\section*{The Kelbg potential and the cusp condition}

\paragraph{Conventions.}
Two distinguishable, nonrelativistic particles of masses $m_1,m_2$ and charges $q_1,q_2$ move in an unbounded three-dimensional medium of constant relative permittivity $\varepsilon$. Spin is ignored, units are SI, and $\beta=1/(k_BT)$. The centre of mass moves freely and factors out of the density matrix. The relative motion has the Hamiltonian
\begin{equation}
H=-\frac{\hbar^2}{2\mu}\nabla^2+V(r),\qquad V(r)=\frac{g}{r},\qquad g=\frac{q_1q_2}{4\pi\varepsilon_0\varepsilon},
\end{equation}
with $\mu=m_1m_2/(m_1+m_2)$. Attraction means $g<0$; for Gaussian units in vacuum, put $g=q_1q_2$.

Let $\rho(\mathbf r,\mathbf r';\beta)=\langle\mathbf r|e^{-\beta H}|\mathbf r'\rangle$, and let $\rho_0$ be its value at $g=0$. The pair action $u$ is defined by
\begin{equation}\label{eq:action}
\rho(\mathbf r,\mathbf r';\beta)=\rho_0(\mathbf r,\mathbf r';\beta)\,e^{-u(\mathbf r,\mathbf r';\beta)} .
\end{equation}
By rotational symmetry its diagonal depends on $r=|\mathbf r|$ and is written $u(r)$. Thus $e^{-u(r)}$ is the pair density at separation $r$ relative to that of a free pair. The thermal length $\ell$ and the dimensionless coupling $\xi$ are defined by
\begin{equation}\label{eq:scales}
\ell^2=\frac{\hbar^2\beta}{2\mu},\qquad \xi=\frac{\beta|g|}{\ell}.
\end{equation}

\subsection*{Problem 1. The primitive action}
Find $\rho_0$ and write $\rho$ as a path integral with $M$ links. Show that for $g<0$ the primitive link action $\tau[V(r)+V(r')]/2$, with $\tau=\beta/M$, gives a weight that cannot be normalised.

\paragraph{Solution.}
The free Bloch equation is $\partial\rho_0/\partial(\ell^2)=\nabla^2\rho_0$, with $\rho_0\to\delta(\mathbf r-\mathbf r')$ as $\ell\to0$. This diffusion equation has the solution
\begin{equation}\label{eq:free}
\rho_0(\mathbf r,\mathbf r';\beta)=(4\pi\ell^2)^{-3/2}\exp\left[-\frac{(\mathbf r-\mathbf r')^2}{4\ell^2}\right].
\end{equation}
Insert position states between the factors of $e^{-\beta H}=(e^{-\tau H})^M$:
\begin{equation}\label{eq:path}
\rho(\mathbf r_0,\mathbf r_M;\beta)=\int\prod_{j=1}^{M-1}d^3r_j\prod_{j=1}^{M}\rho_0(\mathbf r_{j-1},\mathbf r_j;\tau)\,e^{-u(\mathbf r_{j-1},\mathbf r_j;\tau)} .
\end{equation}
Path-integral Monte Carlo samples this integrand as a probability density, so the integral must be finite.

With the primitive action each inner bead $\mathbf r_j$ carries the factor $e^{\tau|g|/r_j}$, while the Gaussians tend to positive limits as $r_j\to0$. Since $e^w>w^3/6$ for $w>0$, the radial integrand satisfies
\begin{equation}
r^2e^{\tau|g|/r}>\frac{(\tau|g|)^3}{6r}.
\end{equation}
The integral therefore diverges at the origin for every $M\ge2$.

\subsection*{Problem 2. First order in the coupling}
Write $u=\beta\Phi+O(g^2)$ and express $\Phi$ as a Gaussian average of $V$. Show that $u\le\beta\Phi$.

\paragraph{Solution.}
The Feynman--Kac formula gives
\begin{equation}
e^{-u}=\langle e^{-A}\rangle,\qquad A=\beta\int_0^1 V(|\mathbf y(s)|)\,ds ,
\end{equation}
where the average runs over free paths from $\mathbf y(0)=\mathbf r$ to $\mathbf y(1)=\mathbf r'$. With lengths measured in units of $\ell$, the path distribution contains no parameter and $A$ is proportional to $\xi$. Hence $\xi$ is the expansion parameter, and the first-order term of $u=-\ln\langle e^{-A}\rangle$ is $\beta\Phi=\langle A\rangle$.

The position of the path at a given $s$ has the density
\begin{equation}
P_s(\mathbf y)=\frac{\rho_0(\mathbf r,\mathbf y;s\beta)\,\rho_0(\mathbf y,\mathbf r';(1-s)\beta)}{\rho_0(\mathbf r,\mathbf r';\beta)} .
\end{equation}
Insert \eqref{eq:free}, set $\mathbf d_s=(1-s)\mathbf r+s\mathbf r'$ and complete the square:
\begin{equation}
\frac{(\mathbf y-\mathbf r)^2}{s}+\frac{(\mathbf r'-\mathbf y)^2}{1-s}-(\mathbf r'-\mathbf r)^2=\frac{(\mathbf y-\mathbf d_s)^2}{s(1-s)} .
\end{equation}
So $P_s$ is a normalised Gaussian centred at $\mathbf d_s$, with variance $\sigma_s^2=2\ell^2s(1-s)$ per Cartesian component, and
\begin{equation}\label{eq:average}
\Phi(\mathbf r,\mathbf r')=\int_0^1ds\int d^3y\,P_s(\mathbf y)\,\frac{g}{|\mathbf y|}.
\end{equation}
Jensen's inequality $\langle e^{-A}\rangle\ge e^{-\langle A\rangle}$ gives, for either sign of $g$,
\begin{equation}\label{eq:jensen}
u\le\beta\Phi .
\end{equation}

\subsection*{Problem 3. The smeared Coulomb potential}
Do the spatial integral in \eqref{eq:average}. Show that $\Phi$ is bounded and that the first-order action makes \eqref{eq:path} finite.

\paragraph{Solution.}
Let $G(t)=(2\pi\sigma^2)^{-3/2}e^{-t^2/2\sigma^2}$ be a Gaussian whose centre lies a distance $d$ from the origin. By Newton's shell theorem, the mean of $1/|\mathbf y|$ over a shell of radius $t$ about that centre is $1/\max(t,d)$. Therefore
\begin{equation}
\left\langle\frac1{|\mathbf y|}\right\rangle=\frac1d\int_0^d4\pi t^2G\,dt+\int_d^\infty4\pi tG\,dt=\frac1d\operatorname{erf}\frac{d}{\sqrt2\,\sigma}.
\end{equation}
Here the second integral equals $\sqrt{2/\pi}\,e^{-d^2/2\sigma^2}/\sigma$ and cancels the boundary term from integrating the first by parts. With $d=d_s=|\mathbf d_s|$ and $\sigma=\sigma_s$,
\begin{equation}\label{eq:offdiag}
\Phi(\mathbf r,\mathbf r')=g\int_0^1\frac{ds}{d_s}\operatorname{erf}\frac{d_s}{2\ell\sqrt{s(1-s)}} .
\end{equation}
The inequality $\operatorname{erf}z\le2z/\sqrt\pi$ for $z\ge0$ yields
\begin{equation}
|\Phi|\le\frac{|g|}{\sqrt\pi\,\ell}\int_0^1\frac{ds}{\sqrt{s(1-s)}}=\frac{\sqrt\pi\,|g|}{\ell}.
\end{equation}
For one link, replace $\beta$ by $\tau$ and $\ell$ by $\ell/\sqrt M$. Each factor $e^{-\tau\Phi}$ is then bounded and the Gaussians are integrable, so \eqref{eq:path} is finite. By \eqref{eq:jensen}, applied to every link, the result is a lower bound on $\rho$.

\subsection*{Problem 4. The diagonal in closed form}
Evaluate \eqref{eq:offdiag} for $\mathbf r'=\mathbf r$.

\paragraph{Solution.}
Now $d_s=r$ for all $s$. With $x=r/\ell$,
\begin{equation}
\Phi(r)=\frac gr\,f(x),\qquad f(x)=\int_0^1\operatorname{erf}\frac{x}{2\sqrt{s(1-s)}}\,ds,\qquad f(0)=0 .
\end{equation}
Differentiate under the integral. Substitute $s=(1+\sin\theta)/2$, so that $ds/\sqrt{s(1-s)}=d\theta$, and then $t=\tan\theta$:
\begin{equation}
f'(x)=\frac1{\sqrt\pi}\int_{-\pi/2}^{\pi/2}e^{-x^2/\cos^2\theta}\,d\theta=\frac1{\sqrt\pi}\int_{-\infty}^{\infty}\frac{e^{-x^2(1+t^2)}}{1+t^2}\,dt .
\end{equation}
In particular $f'(0)=\sqrt\pi$. A second derivative removes the denominator and leaves a Gaussian integral. For $x>0$,
\begin{equation}\label{eq:second}
f''(x)=-\frac{2x}{\sqrt\pi}\,e^{-x^2}\int_{-\infty}^{\infty}e^{-x^2t^2}dt=-2e^{-x^2}.
\end{equation}
One integration gives $f'=\sqrt\pi\operatorname{erfc}x$, where $\operatorname{erfc}=1-\operatorname{erf}$. A second, by parts, gives $f=1-e^{-x^2}+\sqrt\pi\,x\operatorname{erfc}x$. The result is the Kelbg potential,
\begin{equation}\label{eq:kelbg}
\boxed{\Phi(r)=\frac gr\left[1-e^{-r^2/\ell^2}+\sqrt\pi\,\frac r\ell\operatorname{erfc}\frac r\ell\right].}
\end{equation}

\subsection*{Problem 5. Long and short distances}
Bound the difference between $\Phi$ and $V$. Find the value and the radial slope of $\beta\Phi$ at contact, $r=0$.

\paragraph{Solution.}
Since $f'>0$ and $f(\infty)=1$, we have $0<f<1$ for $x>0$. The erfc term of $f$ is positive, so
\begin{equation}
0<1-\frac{\Phi(r)}{V(r)}<e^{-r^2/\ell^2}.
\end{equation}
The Coulomb potential is thus recovered for $r\gg\ell$.

For small $x$, integrate the series of \eqref{eq:second} twice to get $f=\sqrt\pi\,x-x^2+x^4/6+O(x^6)$. Then
\begin{equation}
\Phi(r)=\frac g\ell\left[\sqrt\pi-x+\frac{x^3}{6}+O(x^5)\right].
\end{equation}
Read off the first two coefficients and use \eqref{eq:scales}:
\begin{equation}\label{eq:contact}
\boxed{\Phi(0)=\frac{\sqrt\pi\,g}{\ell},\qquad\left.\frac{d(\beta\Phi)}{dr}\right|_{0}=-\frac{\beta g}{\ell^2}=-\frac{2\mu g}{\hbar^2}.}
\end{equation}
The contact value $\beta\Phi(0)$ scales as $\sqrt\beta$, and the slope is independent of temperature.

\subsection*{Problem 6. The cusp to all orders}
Derive $u'(0)$ from the Schr\"odinger equation without expanding in $g$, and compare it with \eqref{eq:contact}.

\paragraph{Solution.}
Use the spectral sum
\begin{equation}\label{eq:spectral}
\rho(\mathbf r,\mathbf r;\beta)=\sum_\nu e^{-\beta E_\nu}|\psi_\nu(\mathbf r)|^2 ,
\end{equation}
which includes the integral over the continuum. Choose eigenstates of definite angular momentum $L$. The regular solutions start as $r^L$, so states with $L\ge1$ contribute $O(r^2)$. For $L=0$ the radial function $R$ obeys
\begin{equation}
-\frac{\hbar^2}{2\mu}\left(R''+\frac2rR'\right)+\frac grR=ER .
\end{equation}
Insert $R=R(0)+R'(0)\,r+O(r^2)$. The terms in $1/r$ must cancel, which gives Kato's cusp condition
\begin{equation}
R'(0)=\frac{\mu g}{\hbar^2}R(0).
\end{equation}
The ratio $R'(0)/R(0)$ does not depend on $E$. Every $L=0$ term of \eqref{eq:spectral} therefore carries the same linear factor, doubled by squaring the wave function:
\begin{equation}
\rho(\mathbf r,\mathbf r;\beta)=\rho(\mathbf 0,\mathbf 0;\beta)\left[1+\frac{2\mu g}{\hbar^2}\,r+O(r^2)\right].
\end{equation}
The diagonal of $\rho_0$ is constant, so \eqref{eq:action} gives
\begin{equation}\label{eq:cusp}
\boxed{u'(0)=-\frac{2\mu g}{\hbar^2}}
\end{equation}
for every $\beta$ and $g$. This equals the Kelbg slope in \eqref{eq:contact}. Because \eqref{eq:cusp} is linear in $g$, each higher-order term of $u(r)$ has zero slope at contact.

\subsection*{Problem 7. The contact value beyond first order}
For $g<0$, find $S=e^{-u(0)}$ from the Coulomb spectrum. Recover $\Phi(0)$ and obtain the second-order term of $u(0)$.

\paragraph{Solution.}
Define the Bohr radius $a=\hbar^2/(\mu|g|)$ and the binding energy $E_b=\hbar^2/(2\mu a^2)$. Then $\xi=2\ell/a$ and $\beta E_b=\xi^2/4$.

The hydrogenic bound states with $L=0$ have energies $-E_b/n^2$ and contact densities $1/(\pi a^3n^3)$. A scattering state of wave number $k$ and unit incident amplitude has a contact density given by the Sommerfeld factor $z/(1-e^{-z})$, with $z=2\pi/(ka)$. Divide \eqref{eq:spectral} by the diagonal of \eqref{eq:free}:
\begin{equation}
S=(4\pi\ell^2)^{3/2}\left[\sum_{n=1}^\infty\frac{e^{\beta E_b/n^2}}{\pi a^3n^3}+\int\frac{d^3k}{(2\pi)^3}\,\frac{z\,e^{-\ell^2k^2}}{1-e^{-z}}\right].
\end{equation}
Put $y=k\ell$, so that $z=\pi\xi/y$. Expand the exponential in the bound-state sum and sum over $n$ with the Riemann zeta function:
\begin{equation}\label{eq:S}
S(\xi)=\sqrt\pi\,\xi^3\sum_{j=0}^\infty\frac{\zeta(2j+3)}{j!}\left(\frac\xi2\right)^{2j}+4\sqrt\pi\,\xi\int_0^\infty\frac{y\,e^{-y^2}\,dy}{1-e^{-\pi\xi/y}} .
\end{equation}

For small $\xi$, write the Sommerfeld factor as $1+z/2+z^2/12$ plus a remainder. The remainder is $O(z^4)$ at small $z$ and $O(z^2)$ at large $z$; rescaling $y$ by $\xi$ shows that it contributes $O(\xi^3)$, as do the bound states. Hence
\begin{equation}
\begin{split}
S&=\frac4{\sqrt\pi}\int_0^\infty e^{-y^2}\left(y^2+\frac{\pi\xi y}{2}+\frac{\pi^2\xi^2}{12}\right)dy+O(\xi^3)\\
&=1+\sqrt\pi\,\xi+\frac{\pi^2}{6}\xi^2+O(\xi^3).
\end{split}
\end{equation}
Take the logarithm:
\begin{equation}
-u(0)=\ln S=\sqrt\pi\,\xi+\left(\frac{\pi^2}{6}-\frac\pi2\right)\xi^2+O(\xi^3).
\end{equation}
The first term is $-\beta\Phi(0)$, in agreement with \eqref{eq:contact}. The second coefficient, $0.0741$, is positive, as \eqref{eq:jensen} requires. The relative deficit of the Kelbg action at contact is
\begin{equation}\label{eq:deficit}
\delta(\xi)=1-\frac{\sqrt\pi\,\xi}{\ln S(\xi)}=0.0418\,\xi+O(\xi^2).
\end{equation}

\subsection*{Problem 8. An electron--hole pair in Ge at 100 K}
Model the pair by charges $-e$ and $+e$ in isotropic parabolic bands, with no other carriers present. Assume a reduced mass $\mu=0.05\,m_0$, where $m_0$ is the free-electron mass. Take $\varepsilon=16.2$, the static dielectric constant of Ge (compiled value at 300 K, Ioffe Institute), and assume that it applies at 100 K and at all separations. All results below belong to this model.

(a) Find the scales, the contact value and the cusp. (b) Tabulate $\Phi$ and $V$. (c) Find the deficit of a diagonal link at contact for $M=1,4,16,64$, and decide which of these bring it below one per cent.

\paragraph{Solution.}
(a) The coupling constant is $g=-88.9$ meV\,nm, and $k_BT=8.62$ meV. The scales are
\begin{equation}
\begin{aligned}
a&=17.1\ \mathrm{nm}, & E_b&=2.59\ \mathrm{meV},\\
\ell&=9.40\ \mathrm{nm}, & \xi&=1.10.
\end{aligned}
\end{equation}
Equation \eqref{eq:contact} gives
\begin{equation}
\Phi(0)=-16.8\ \mathrm{meV},\qquad\left.\frac{d(\beta\Phi)}{dr}\right|_0=\frac2a=0.117\ \mathrm{nm}^{-1}.
\end{equation}
The slope is positive, so the pair density falls from its contact value as $1-2r/a+O(r^2)$.

(b) Equation \eqref{eq:kelbg} gives the following values.
\begin{center}
\begin{tabular}{ccccc}
\hline
$r/\ell$ & $r$ (nm) & $V$ (meV) & $\Phi$ (meV) & $e^{-\beta\Phi}$\\
\hline
$0$ & $0$ & $-\infty$ & $-16.8$ & $6.99$\\
$1/2$ & $4.70$ & $-18.9$ & $-12.2$ & $4.13$\\
$1$ & $9.40$ & $-9.45$ & $-8.61$ & $2.72$\\
$2$ & $18.8$ & $-4.73$ & $-4.72$ & $1.73$\\
\hline
\end{tabular}
\end{center}
By \eqref{eq:jensen} the last column is a lower bound on the relative pair density. At contact \eqref{eq:S} gives $S=7.70$, so the Kelbg value $6.99$ is low by 9.3 per cent.

The Kelbg potential levels off at $|\Phi(0)|=16.8$ meV as $r\to0$, while the Coulomb potential grows without bound. The figure shows both magnitudes on logarithmic axes for the Ge pair at 100 K, with $\mu=0.05\,m_0$ and $\varepsilon=16.2$. The crossover lies near the thermal length $\ell=9.40$ nm, and beyond about $2\ell$ the two curves are indistinguishable.

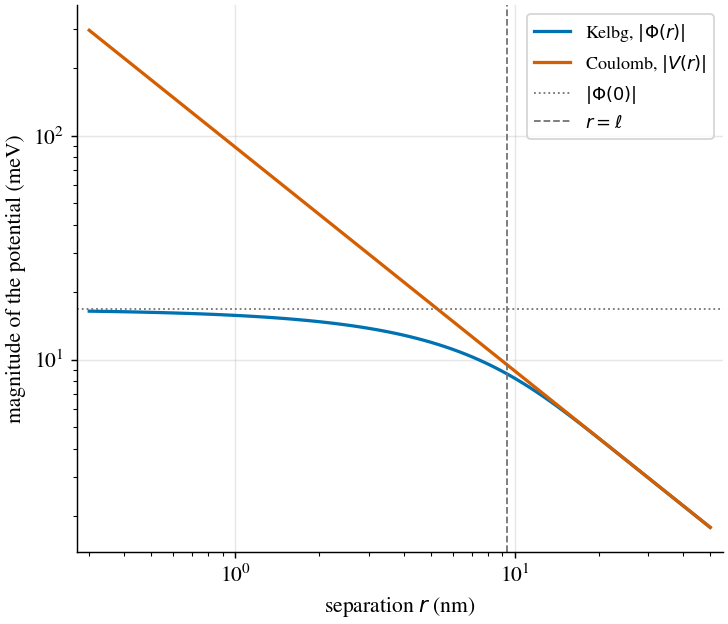

(c) Replacing $\beta$ by $\tau=\beta/M$ turns $\xi$ into $\xi_M=\xi/\sqrt M$. Evaluate \eqref{eq:S} and the definition of $\delta$ at $\xi_M$.
\begin{center}
\begin{tabular}{ccccc}
\hline
$M$ & $\xi_M$ & $\sqrt\pi\,\xi_M$ & $\ln S(\xi_M)$ & $\delta$ (per cent)\\
\hline
$1$ & $1.10$ & $1.944$ & $2.042$ & $4.77$\\
$4$ & $0.548$ & $0.9721$ & $0.9954$ & $2.34$\\
$16$ & $0.274$ & $0.4861$ & $0.4918$ & $1.16$\\
$64$ & $0.137$ & $0.2430$ & $0.2444$ & $0.576$\\
\hline
\end{tabular}
\end{center}
Each fourfold increase of $M$ about halves $\delta$, in line with the leading term of \eqref{eq:deficit}. Of the four choices, $M=64$ is the first with a deficit below one per cent. For every $M$ the diagonal Kelbg link action has the contact slope $0.117$ nm$^{-1}$ required by the cusp condition \eqref{eq:cusp}.